\noindent\textbf{Student.} A superconductor is supposed to expel magnetic field, yet a wire that carries a current must have a field circling that current. How can one set of equations describe both a cylinder in an axial field and a wire with a current?

\medskip\noindent\textbf{Lecturer.} The two turn out to be independent solutions of the same equations. We use SI units and right-handed cylindrical coordinates $(r,\varphi,z)$, and we start from five premises.

First, the conductor is an infinitely long, homogeneous, isotropic cylinder of radius $R$ in vacuum, and apart from its supercurrent it has the permittivity and permeability of vacuum. Second, the current is carried by a frictionless fluid of particles with charge $q$, mass $m$ and a uniform number density $n$ that is independent of field and current. Thus $\mathbf J=nq\mathbf v$, and there is no normal current. Third, the response is linear and local: the velocity at a point responds to the fields at that point. Fourth, the fields vary slowly enough for Amp\`ere's law to be used without displacement current,
\begin{equation}
\nabla\times\mathbf B=\mu_0\mathbf J .
\label{eq:ampere}
\end{equation}
Fifth, the cylindrical components of all fields depend on $r$ and the time $t$ alone, and the energy per unit length inside the cylinder is finite.

Newton's law, linearised in the velocity and the fields together, is $m\,\partial\mathbf v/\partial t=q\mathbf E$. Multiplying by $nq/m$ and rearranging gives the first London equation and defines the penetration depth $\lambda$:
\begin{equation}
\mathbf E=\mu_0\lambda^2\,\frac{\partial\mathbf J}{\partial t},
\qquad
\lambda^2=\frac{m}{\mu_0nq^2}.
\label{eq:london1}
\end{equation}
In this notation the kinetic energy density $nmv^2/2$ is $\mu_0\lambda^2J^2/2$.

\medskip\noindent\textbf{Student.} Then I can take the curl, use Faraday's law, and get field expulsion with no further premise.

\medskip\noindent\textbf{Lecturer.} With $\nabla\times\mathbf E=-\partial\mathbf B/\partial t$ you get
\begin{equation}
\frac{\partial}{\partial t}\left(\mathbf B+\mu_0\lambda^2\,\nabla\times\mathbf J\right)=0 .
\end{equation}
The bracket keeps its initial value, so a uniform field frozen into the conductor would satisfy this equation. We need a sixth premise: the bracket is zero at every point, the axis included, which excludes vortices. That is the second London equation,
\begin{equation}
\mathbf B=-\mu_0\lambda^2\,\nabla\times\mathbf J .
\label{eq:london2}
\end{equation}
The curl of a field whose components depend on $r$ alone has no radial component, so \eqref{eq:ampere} and \eqref{eq:london2} give $J_r=B_r=0$. Their remaining components form two pairs:
\begin{equation}
\mu_0J_\varphi=-\frac{\partial B_z}{\partial r},
\qquad
B_z=-\frac{\mu_0\lambda^2}{r}\frac{\partial (rJ_\varphi)}{\partial r},
\label{eq:pairA}
\end{equation}
\begin{equation}
\mu_0J_z=\frac1r\frac{\partial (rB_\varphi)}{\partial r},
\qquad
B_\varphi=\mu_0\lambda^2\,\frac{\partial J_z}{\partial r}.
\label{eq:pairB}
\end{equation}
The pairs share no unknown. The first describes the cylinder in an axial field, the second the wire with a current.

\medskip\noindent\textbf{Student.} For the first pair I would try a field that decays as an exponential from the surface inward.

\medskip\noindent\textbf{Lecturer.} Eliminate $J_\varphi$ and look at the equation. With $s=r/\lambda$, $x=R/\lambda$ and a prime for the derivative with respect to the argument,
\begin{equation}
B_z''(s)+\frac1sB_z'(s)-B_z(s)=0 .
\label{eq:bessel}
\end{equation}
Your exponential leaves the middle term uncancelled. This is the case $\nu=0$ of the modified Bessel equation $f''+f'/s-(1+\nu^2/s^2)f=0$. For integer $\nu\ge0$ its solution regular at the origin is
\begin{equation}
I_\nu(s)=\sum_{k=0}^{\infty}\frac{(s/2)^{2k+\nu}}{k!\,(k+\nu)!},
\label{eq:series}
\end{equation}
which is positive for $s>0$. Comparing the series term by term gives the four identities we need:
\begin{equation}
I_0'=I_1,\qquad (sI_1)'=sI_0,\qquad (s^2I_2)'=s^2I_1,\qquad I_0-I_2=\frac{2I_1}{s}.
\label{eq:ident}
\end{equation}
The second solution of \eqref{eq:bessel} is $K_0(s)$, which behaves as $-\ln s$ near the origin, with $K_0'\simeq-1/s$. If $B_z$ contained it, $J_\varphi$ would grow as $1/r$ toward the axis. The kinetic energy would then contain the divergent integral $\int dr/r$, against the fifth premise. So $B_z$ is proportional to $I_0(r/\lambda)$.

\medskip\noindent\textbf{Student.} You still need the field at the surface. Why should it equal the applied field? The screening currents make their own field, and a current sheet could make $B_z$ jump.

\medskip\noindent\textbf{Lecturer.} Let a long coaxial solenoid supply the field $B_0$, with zero field outside its winding. Amp\`ere's law fixes the field just inside the winding at $B_0$, whatever the cylinder does. In the gap there is no current, so $\partial B_z/\partial r=0$ and the value $B_0$ holds down to $r=R$. As for a sheet, a current $K$ per unit width spread over a layer of thickness $d$ has kinetic energy $\mu_0\lambda^2K^2/(2d)$ per unit area. This diverges as $d\to0$, so sheets are excluded and the tangential field is continuous. With $B_z(R)=B_0$ and the first equation of \eqref{eq:pairA},
\begin{equation}
B_z(r)=B_0\,\frac{I_0(r/\lambda)}{I_0(x)},
\qquad
J_\varphi(r)=-\frac{B_0}{\mu_0\lambda}\,\frac{I_1(r/\lambda)}{I_0(x)} .
\label{eq:axial}
\end{equation}
The minus sign means that the current circulates so as to oppose the applied field.

\medskip\noindent\textbf{Student.} You gave the material the permeability of vacuum. How can it have a susceptibility?

\medskip\noindent\textbf{Lecturer.} We define one for the whole cylinder: $\chi=\mu_0M/B_0$, where $M$ is the magnetic moment of the supercurrent divided by the volume. A shell of thickness $dr$ carries the current $J_\varphi\,dr$ per unit length around the area $\pi r^2$. Adding the shells,
\begin{equation}
M=\frac{1}{\pi R^2}\int_0^R\pi r^2J_\varphi\,dr
=-\frac{B_0}{\mu_0x^2I_0(x)}\int_0^xs^2I_1(s)\,ds .
\end{equation}
By the third identity in \eqref{eq:ident} the integral is $x^2I_2(x)$, and the fourth gives a second form of the result:
\begin{equation}
\chi=-\frac{I_2(x)}{I_0(x)}=-1+\frac{2I_1(x)}{xI_0(x)} .
\label{eq:chi}
\end{equation}
The first form is negative and the second exceeds $-1$, so $-1<\chi<0$ for every finite radius.

\medskip\noindent\textbf{Student.} I would have defined $\chi$ through the mean field, by $\langle B_z\rangle=(1+\chi)B_0$. Could that give a different answer?

\medskip\noindent\textbf{Lecturer.} Average \eqref{eq:axial} over the cross-section with the second identity:
\begin{equation}
\langle B_z\rangle=\frac{2B_0}{x^2I_0(x)}\int_0^xsI_0(s)\,ds=B_0\,\frac{2I_1(x)}{xI_0(x)} .
\end{equation}
This is $(1+\chi)B_0$, so the definitions agree. Now take the limits. For a thin cylinder, $x\ll1$, the series \eqref{eq:series} gives $I_0\simeq1$ and $I_2\simeq x^2/8$, hence
\begin{equation}
\chi\simeq-\frac{R^2}{8\lambda^2}.
\end{equation}
For a thick cylinder we use the standard asymptotic form of $I_\nu(x)$, namely $e^x/\sqrt{2\pi x}$ times a series in $1/x$ that starts with $1$. Where $r\gg\lambda$ it gives $B_z\simeq B_0\sqrt{R/r}\,e^{-(R-r)/\lambda}$, your exponential with a geometrical factor. For the corrections to $\chi$, put $g=I_1(x)/I_0(x)$. The identities imply $g'=1-g/x-g^2$. Insert $g=1+a_1/x+a_2/x^2+\dots$; the terms in $1/x$ require $1+2a_1=0$, and those in $1/x^2$ require $a_1^2+2a_2=0$. Therefore
\begin{equation}
g=1-\frac1{2x}-\frac1{8x^2}+O(x^{-3}),
\qquad
\chi=-\left(1-\frac{\lambda}{R}\right)^2+O(x^{-3}).
\label{eq:thick}
\end{equation}
To this order the moment is that of a fully screened cylinder of radius $R-\lambda$.

\medskip\noindent\textbf{Student.} For the wire, can I simply reuse the profile $I_0(r/\lambda)$ for $B_\varphi$?

\medskip\noindent\textbf{Lecturer.} No. Eliminating $J_z$ from \eqref{eq:pairB} gives the modified Bessel equation with $\nu=1$ for $B_\varphi$. Eliminating $B_\varphi$ instead shows that it is $J_z$ which obeys \eqref{eq:bessel}, so
\begin{equation}
J_z=C\,I_0(r/\lambda)+D\,K_0(r/\lambda).
\end{equation}
Let the wire carry the total current $\mathcal I$ along $+z$. We let it return through a coaxial shell of radius $b>R$, in which a source drives the return current uniformly in $\varphi$ and $z$; this preserves the symmetry.

\medskip\noindent\textbf{Student.} This time you cannot discard $K_0$ so quickly. A logarithmic singularity in $J_z$ carries a finite current and has a finite kinetic energy.

\medskip\noindent\textbf{Lecturer.} Both are finite, but the magnetic energy is not. The second equation of \eqref{eq:pairB} gives $B_\varphi\simeq-\mu_0\lambda^2D/r$ near the axis. That is the field of a line current $-2\pi\lambda^2D$, and its energy diverges logarithmically. Hence $D=0$. The total current fixes the other constant:
\begin{equation}
\mathcal I=2\pi\lambda^2C\int_0^xsI_0(s)\,ds=2\pi R\lambda\,C\,I_1(x).
\end{equation}
Solving for $C$ and differentiating $J_z$ to obtain the field, we find
\begin{equation}
J_z(r)=\frac{\mathcal I}{2\pi R\lambda}\,\frac{I_0(r/\lambda)}{I_1(x)},
\qquad
B_\varphi(r)=\frac{\mu_0\mathcal I}{2\pi R}\,\frac{I_1(r/\lambda)}{I_1(x)} .
\label{eq:wire}
\end{equation}
At the surface $B_\varphi=\mu_0\mathcal I/(2\pi R)$, as Amp\`ere's law demands. The fraction of the current flowing inside radius $r$ is $sI_1(s)/[xI_1(x)]$, and the surface current density is $x/(2g)$ times the mean value $\mathcal I/(\pi R^2)$. That ratio tends to $1$ in a thin wire and approaches $R/(2\lambda)$ in a thick one. This answers your first question: in a thick wire the current and its field occupy the same surface layer, and both decay toward the axis.

\medskip\noindent\textbf{Student.} Then I get the internal inductance by integrating $B_\varphi^2/(2\mu_0)$ over the wire.

\medskip\noindent\textbf{Lecturer.} That gives one part of it, because the source must also accelerate the carriers. We define the internal inductance per unit length, $L_{\mathrm{int}}$, by the whole energy per unit length inside the wire:
\begin{equation}
W=\tfrac12L_{\mathrm{int}}\mathcal I^2
=\int_0^R\left(\frac{B_\varphi^2}{2\mu_0}+\frac{\mu_0\lambda^2J_z^2}{2}\right)2\pi r\,dr .
\label{eq:energy}
\end{equation}
Inserting \eqref{eq:wire},
\begin{equation}
L_{\mathrm{int}}=\frac{\mu_0}{2\pi x^2I_1(x)^2}\int_0^xs\left[I_1(s)^2+I_0(s)^2\right]ds .
\end{equation}
The first two identities give $(sI_1I_0)'=sI_0^2+sI_1^2$, so the integral is $xI_0(x)I_1(x)$, and
\begin{equation}
L_{\mathrm{int}}=\frac{\mu_0\lambda}{2\pi R}\,\frac{I_0(R/\lambda)}{I_1(R/\lambda)} .
\label{eq:Lint}
\end{equation}
The same identities give $[s^2(I_0^2-I_1^2)/2]'=sI_0^2$, which yields the kinetic part $L_{\mathrm k}$. Subtracting it from \eqref{eq:Lint} and using the fourth identity leaves your magnetic part $L_{\mathrm m}$:
\begin{equation}
L_{\mathrm k}=\frac{\mu_0}{4\pi}\left[\frac{I_0(x)^2}{I_1(x)^2}-1\right],
\qquad
L_{\mathrm m}=\frac{\mu_0}{4\pi}\left[1-\frac{I_0(x)I_2(x)}{I_1(x)^2}\right].
\label{eq:parts}
\end{equation}

\medskip\noindent\textbf{Student.} An inductance should relate a voltage to a changing current. Does your definition by energy do that? And why is it not just flux divided by current?

\medskip\noindent\textbf{Lecturer.} Evaluate \eqref{eq:london1} at the surface with the current density \eqref{eq:wire}:
\begin{equation}
E_z(R)=\mu_0\lambda^2\,\frac{\partial J_z(R)}{\partial t}=L_{\mathrm{int}}\,\frac{d\mathcal I}{dt}.
\label{eq:voltage}
\end{equation}
The voltage per unit length along the surface has the same coefficient. The inward Poynting flux per unit length, $2\pi RE_zB_\varphi/\mu_0=E_z\mathcal I$, accordingly equals $dW/dt$. For the flux $\Phi$ per unit length between axis and surface, integrate the second equation of \eqref{eq:pairB}:
\begin{equation}
\Phi=\int_0^RB_\varphi\,dr=\mu_0\lambda^2\left[J_z(R)-J_z(0)\right]
=L_{\mathrm{int}}\mathcal I\left[1-\frac1{I_0(x)}\right].
\end{equation}
Flux divided by current misses the term $\mu_0\lambda^2J_z(0)$, whose time derivative is the electric field that accelerates the carriers on the axis. The missing fraction $1/I_0(x)$ tends to zero for a thick wire and to one for a thin wire.

\medskip\noindent\textbf{Student.} So the kinetic part must dominate in a thin wire. Does it disappear in a thick one?

\medskip\noindent\textbf{Lecturer.} It dominates in the first case and supplies half in the second. For $x\ll1$ the series give $1/g=(2/x)[1+x^2/8+O(x^4)]$, so
\begin{equation}
L_{\mathrm{int}}=\frac{\mu_0\lambda^2}{\pi R^2}+\frac{\mu_0}{8\pi}+O(\mu_0x^2).
\label{eq:thinL}
\end{equation}
The two terms are what \eqref{eq:energy} gives for a uniform current with the field $B_\varphi=\mu_0\mathcal Ir/(2\pi R^2)$. The first is kinetic and equals $m/(nq^2\pi R^2)$; the second is magnetic. For $x\gg1$, inserting \eqref{eq:thick} into \eqref{eq:Lint} and \eqref{eq:parts} gives
\begin{equation}
L_{\mathrm{int}}=\frac{\mu_0\lambda}{2\pi R}\left[1+\frac1{2x}+O(x^{-2})\right],
\qquad
\frac{L_{\mathrm k}}{L_{\mathrm{int}}}=\frac12+\frac1{4x}+O(x^{-2}).
\label{eq:thickL}
\end{equation}
The leading term is a surface inductance $\mu_0\lambda$ divided by the circumference.

The kinetic and magnetic parts, far apart in a thin wire, merge in a thick one, as you see when they are plotted with their sum $L_{\mathrm{int}}$ against $x=R/\lambda$, the only parameter on which they depend. The sum follows the uniform-current form \eqref{eq:thinL} until the radius is a few penetration depths. Beyond that it approaches the surface term and keeps falling as $1/x$, whereas the value for a uniform current levels off at $\mu_0/(8\pi)=50$~nH/m.

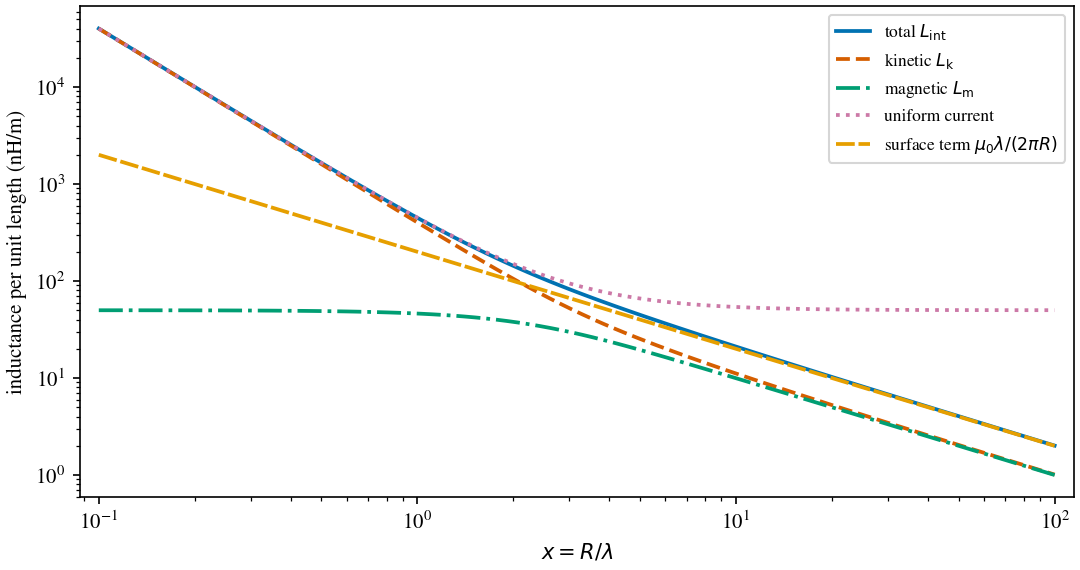

\medskip\noindent\textbf{Student.} Crowding the current into a layer raises its kinetic energy. Would the wire not store less energy if the current spread out?

\medskip\noindent\textbf{Lecturer.} Try any redistribution $\delta J_z$ that leaves the total current unchanged. Amp\`ere's law gives $\mu_0\,\delta J_z=r^{-1}\partial(r\,\delta B_\varphi)/\partial r$, with $r\,\delta B_\varphi$ zero on the axis and at the surface. Using $B_\varphi=\mu_0\lambda^2\,\partial J_z/\partial r$, the first-order change of \eqref{eq:energy} is
\begin{equation}
\delta W=2\pi\lambda^2\int_0^R\frac{\partial}{\partial r}\left(J_z\,r\,\delta B_\varphi\right)dr=0 .
\end{equation}
The remaining, second-order change is an integral of squares and is positive. So \eqref{eq:wire} minimises the energy at fixed current: spreading the current costs more magnetic energy than it saves in kinetic energy.

\medskip\noindent\textbf{Student.} A bond wire in a microwave package can carry an alternating current while it sits in a static axial field. Can we apply both results at once? And you dropped the displacement current.

\medskip\noindent\textbf{Lecturer.} The equations are linear, so the two solutions add. Their fields are perpendicular to each other, and so are their currents. The energy therefore has no cross term, and under our premises $L_{\mathrm{int}}$ is independent of $B_0$. For the displacement current, take an oscillation at angular frequency $\omega$ and use \eqref{eq:london1} with $\epsilon_0\mu_0=1/c^2$:
\begin{equation}
\epsilon_0\frac{\partial\mathbf E}{\partial t}=-\left(\frac{\omega\lambda}{c}\right)^2\mathbf J .
\end{equation}
Inside the wire the fourth premise thus amounts to $\omega\lambda/c\ll1$.

\medskip\noindent\textbf{Student.} Then put in numbers for an aluminium bond wire of diameter 25~$\mu$m. But we have not shown that aluminium responds locally, and we have no value of its penetration depth.

\medskip\noindent\textbf{Lecturer.} We take a model wire of that diameter which obeys the six premises, with an assumed penetration depth of 50~nm. The package is represented by the coaxial return, with an assumed radius of 250~$\mu$m. The results belong to this model and are not measured properties of aluminium. Let the static axial field be 10~$\mu$T, and let the current have an amplitude of 1~mA at 5~GHz. Then $\omega\lambda/c$ is 5.24 parts per million, so the condition just derived is met, and $x=250$.

For the axial field, \eqref{eq:chi} gives $\chi=-0.99202$. The mean field inside the wire is 0.798 per cent of the applied field. By \eqref{eq:axial}, the screening current density at the surface has magnitude 15.9~kA/cm$^2$, and at a depth of $3\lambda$ the field has fallen to 5.01 per cent of $B_0$.

For the transport current, \eqref{eq:wire} gives surface amplitudes of 16~$\mu$T for the field and 25.5~kA/cm$^2$ for the current density, which is 125 times its mean over the cross-section. The outer layer of thickness $3\lambda$ carries 95.1 per cent of the current. Equation \eqref{eq:Lint} gives
\begin{equation}
L_{\mathrm{int}}=0.8016\ \mathrm{nH/m},
\end{equation}
made up of 0.4016~nH/m kinetic and 0.4000~nH/m magnetic inductance, nearly equal as \eqref{eq:thickL} requires. A uniform current would give the larger value 50.0~nH/m, from the two terms in \eqref{eq:thinL}. By \eqref{eq:voltage}, the axial electric field at the surface has amplitude $\omega L_{\mathrm{int}}\mathcal I=25.2$~mV/m.

Between wire and return the field is $\mu_0\mathcal I/(2\pi r)$. Integrating its energy density from $R$ to $b$ adds the external inductance $(\mu_0/2\pi)\ln(b/R)=599$~nH/m. The interior of the model wire, which contains all the dependence on $\lambda$, therefore supplies 0.134 per cent of the total inductance per unit length.